## Appendix: Limits and scaling of capillary levelling

**Premises and groups.** A Newtonian, incompressible liquid of mean thickness $h$, density $\rho$, viscosity $\eta$ and surface tension $\gamma$ lies on a rigid no-slip substrate at $z=0$. Gravity, wall forces and surface-tension gradients are excluded. The ripple is $\zeta=A e^{-st}\cos kx$ with $A\ll h$ and $kA\ll1$. With $\nu=\eta/\rho$, dimensional analysis gives

$$\frac{s\eta h}{\gamma}=\Phi(q,\mathrm{La}),\qquad q=kh,\qquad \mathrm{La}=\frac{\rho\gamma h}{\eta^2}.$$

**Without inertia.** Let $Z=kz$, and let $w(Z)\cos kx$ be the vertical velocity. Stokes flow requires $w''''-2w''+w=0$, with $w=w'=0$ at $Z=0$ and zero shear, $w''+w=0$, at $Z=q$. Up to a factor,

$$w=q\cosh q\,Z\sinh Z-(\cosh q+q\sinh q)(Z\cosh Z-\sinh Z).$$

The normal-stress balance $\eta k(w'''-3w')=\gamma k^2\zeta$ and the kinematic condition $w=-s\zeta$, both at $Z=q$, give

$$s=\frac{\gamma k}{2\eta}F(q),\qquad F=\frac{\sinh q\cosh q-q}{\cosh^2q+q^2}.$$

The two limits are

$$s\simeq s_0\left(1-\tfrac95q^2\right),\quad s_0=\frac{\gamma h^3k^4}{3\eta}\quad(q\ll1),$$

$$s\simeq\frac{\gamma k}{2\eta}\left[1-4e^{-2q}\left(q^2+q+\tfrac12\right)\right]\quad(q\gg1).$$

Their leading terms meet at $q_\times=(3/2)^{1/3}$.

How well do the two leading terms describe the levelling rate near their crossover? The plot shows the full Stokes result $s\eta h/\gamma=qF(q)/2$ against $q$, with inertia neglected, together with the leading terms $q^4/3$ and $q/2$. The full curve joins the two limits smoothly but runs below both, and at $q_\times$ it reaches only 0.301 times their common value.

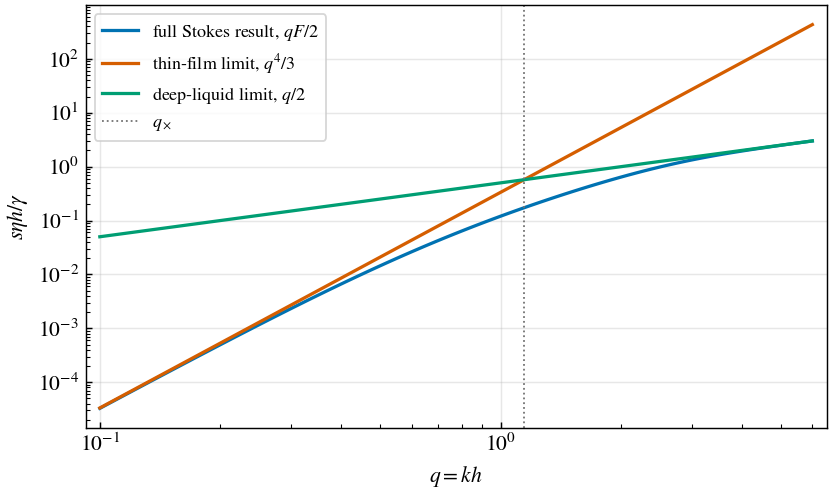

**With inertia, $q\ll1$.** The horizontal velocity is $-(\gamma k^3h^2\zeta_0/\eta)f(y)\sin kx$, where $\zeta_0=Ae^{-st}$ and $y=z/h$. Momentum balance gives $f''+a^2f=1$, $f(0)=f'(1)=0$, with $a^2=sh^2/\nu$. Integrating $f$ over the thickness and conserving volume yields

$$a^2=3B\,\frac{\tan a-a}{a^3},\qquad B=\frac{s_0h^2}{\nu}=\frac{\mathrm{La}\,q^4}{3}.$$

For $B\ll1$, $s\simeq s_0(1+\tfrac25B)$. On $0<a<\pi/2$, $a^5/(\tan a-a)$ peaks where $5(\tan a-a)=a\tan^2a$, at $a_c=$ 1.11. There two real rates merge, at $B_c=$ 0.621; above it they form a complex pair and the ripple oscillates.

For $B\gg1$, put $\omega^2=\gamma hk^4/\rho$. The equation becomes $s^2=-\omega^2(1-\tan a/a)$. On the branch $s\simeq-i\omega$, $\tan a\to-i$, so

$$s\simeq-i\omega+(1+i)\Gamma,\qquad \Gamma=\frac1h\sqrt{\frac{\nu\omega}{8}},$$

together with its complex conjugate.

**Regimes by parameter, the others fixed**

| Parameter | Small | Large |
|---|---|---|
| $k$ | $s_0$ | $\gamma k/2\eta$ |
| $h$ | $s_0$ | $\gamma k/2\eta$, if $\rho\gamma/(\eta^2k)\ll1$ |
| $\eta$ | damped waves, if $q\ll1$ | $\gamma kF/2\eta$ |
| $\gamma$ or $\rho$ | $\gamma kF/2\eta$ | damped waves, if $q\ll1$ |

The large-$k$ entry follows because the ratio of inertia to viscous stress, $s/(\nu k^2)=\rho\gamma/(2\eta^2k)$, tends to zero.

**Numbers.** Consider a model molten semiconductor film on a rigid oxide, with $h=$ 50 nm and ripple wavelength 3000 nm. Assumed parameters are $\gamma=$ 0.6 N/m, $\eta=$ 8 × 10⁻⁴ Pa s and $\rho=$ 5500 kg/m³.

| Quantity | Model value |
|---|---|
| $\mathrm{La}$ | 258 |
| $q$ | 0.105 |
| $B$ | 0.0103 |
| $1/s_0$ | 1660 ns |
| Finite-$q$ correction to $s_0$ | −2.0 % |
| Inertial correction to $s_0$ | +0.41 % |
| Wavelength at $B=B_c$ | 1080 nm |
| Wavelength at $q=q_\times$ | 274 nm |

The wavelength at $B_c$ follows from the leading long-wave equation, $q_B=(3B_c/\mathrm{La})^{1/4}=$ 0.292. Shortening the ripple therefore reaches the inertial crossover first. At $q_\times$ the Stokes rate would give $sh^2/\nu=$ 44.5, which contradicts the neglect of inertia; the Stokes crossover does not apply to this model film.